# Worst-case thermal instability of a square-law MOSFET: margin comments

**Question.** A model silicon trench MOSFET serves as a linear regulator at junction temperature $T=$ 400 K and drain-source voltage $V_{ds}=$ 12 V. Its assumed parameters are $K=$ 20 A/V² at this $T$, $m=$ 1.5, $f=$ 4 mV/K and thermal resistance $R_t=$ 0.5 K/W from junction to sink. How does its worst-case thermal loop gain respond when one condition is changed?

**Comment 1, on "the model".** In saturation, $V_{ds}\ge u$, the current is
$$I=\tfrac12 K u^2,\qquad u=V-V_t>0,$$
with $K\propto T^{-m}$, $m>0$, and $dV_t/dT=-f$, where $f>0$ is constant. The die has one temperature and one heat capacity $C$. The gate voltage $V$ and $V_{ds}$ stay fixed during a thermal disturbance.

**Comment 2, on "differentiate".** At fixed $V$, warming raises $u$ at the rate $f$ and lowers $K$ at the relative rate $m/T$:
$$\left(\frac{\partial I}{\partial T}\right)_V=Kfu-\frac{m}{2T}Ku^2 .$$
The two terms cancel at $u_z=2fT/m$, where the current is
$$I_z=\frac{2Kf^2T^2}{m^2}.$$
For the model, $u_z=$ 2.13 V and $I_z=$ 45.5 A.

**Comment 3, on "maximise over current".** What is held fixed now changes. The derivative was taken at fixed $V$; the search compares different gate voltages at the same $T$, so $K$ and $I_z$ are constants in it. Substituting $u=\sqrt{2I/K}$ gives
$$\left(\frac{\partial I}{\partial T}\right)_V=\frac mT\left(\sqrt{I I_z}-I\right)=\frac mT\left[\frac{I_z}{4}-\left(\sqrt I-\frac{\sqrt{I_z}}2\right)^2\right].$$
The completed square shows the maximum, $mI_z/(4T)$, at $I=I_z/4$.

**Comment 4, on "hence stable".** With sink temperature $T_s$, the heat balance is
$$C\frac{dT}{dt}=V_{ds}I-\frac{T-T_s}{R_t}.$$
A small deviation from a steady state obeys
$$\frac{d\,\delta T}{dt}=-\frac{1-g}{R_tC}\,\delta T,\qquad g=V_{ds}R_t\left(\frac{\partial I}{\partial T}\right)_V .$$
It decays if $g<1$. Since $g$ cannot exceed its maximum over current,
$$G=\frac{V_{ds}R_t\,mI_z}{4T}=\frac{V_{ds}R_tKf^2T}{2m}<1$$
ensures local stability at every saturated operating current at that $T$. If $G>1$, currents near $I_z/4$ are unstable, while those at or above $I_z$ still have $g\le0$.

Here $G=$ 0.256, so the model passes.

**Comment 5, on "at that $T$".** A steady state at $I_z/4$ also needs the right sink temperature:
$$T_s=T-\frac{R_tV_{ds}I_z}{4}=T\left(1-\frac Gm\right).$$
This is 332 K for the starting case. In each change below, the sink is reset to give the stated junction temperature.

## Predict first

**A. Raise $V_{ds}$ to 18 V.** Each extra ampere now releases more heat, while the current's temperature slope is unchanged. $G$ rises in proportion to $V_{ds}$.

**B. Raise $f$ to 5 mV/K.** The threshold term grows at each overdrive, and its cancellation moves to a larger overdrive. These two effects give $G\propto f^2$, so $G$ rises.

**C. Raise $T$ to 440 K.** The overdrive of the worst case, $u_z/2=fT/m$, grows as $T$, but $K$ falls as $T^{-m}$. Hence $G\propto T^{1-m}$. With $m>1$, $G$ falls.

**D. Raise $m$ to 2, keeping $K$ at the original $T$.** The falling $K$ opposes the threshold term more strongly. $G\propto1/m$ falls.

**E. Move the current from $I_z/4$ to $I_z/16$, or to $9I_z/16$.** Both moves leave the maximum, so the actual loop gain $g$ falls either way. $G$ stays put, because it already covers all currents.

## Then calculate

Each row starts again from the original model. The last row lists $g$; the others list $G$.

| Change | Factor | New value |
|---|---:|---:|
| A: higher $V_{ds}$ | 1.50 | 0.384 |
| B: higher $f$ | 1.56 | 0.400 |
| C: higher $T$ | 0.953 | 0.244 |
| D: higher $m$, same $K$ | 0.750 | 0.192 |
| E: either current | 0.750 | 0.192 |

All five cases remain locally stable.

Loop gain $g$ is plotted against current $I$ for the original model and for changes A, B and D, all at $T=$ 400 K with $K=$ 20 A/V² and $R_t=$ 0.5 K/W. Raising $V_{ds}$ lifts the peak but leaves it at 11.4 A. Raising $f$ moves the peak up and to a larger current, while raising $m$ moves it down and to a smaller one.

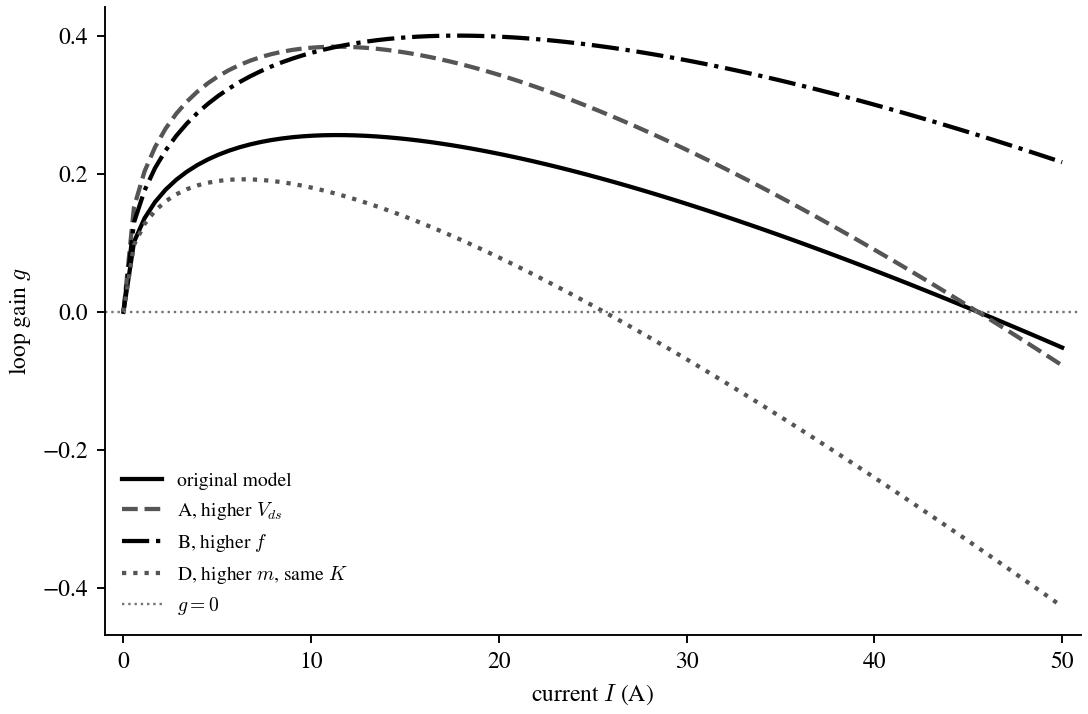

**Comment 6, on "the formula contains $m/T$".** Reading $G\propto m/T$ from the form with $I_z$ treats $I_z$ as fixed. In change D, $I_z\propto1/m^2$, which turns the apparent rise into a fall. If $I_z$ were held fixed instead, $K$ would have to increase as $m^2$, and $G$ would rise by the factor 1.33.

Change C hides the same trap: $I_z\propto T^{2-m}$. For this model $I_z$ rises by the factor 1.05, although $G$ falls. A response is defined once the quantities held fixed are named.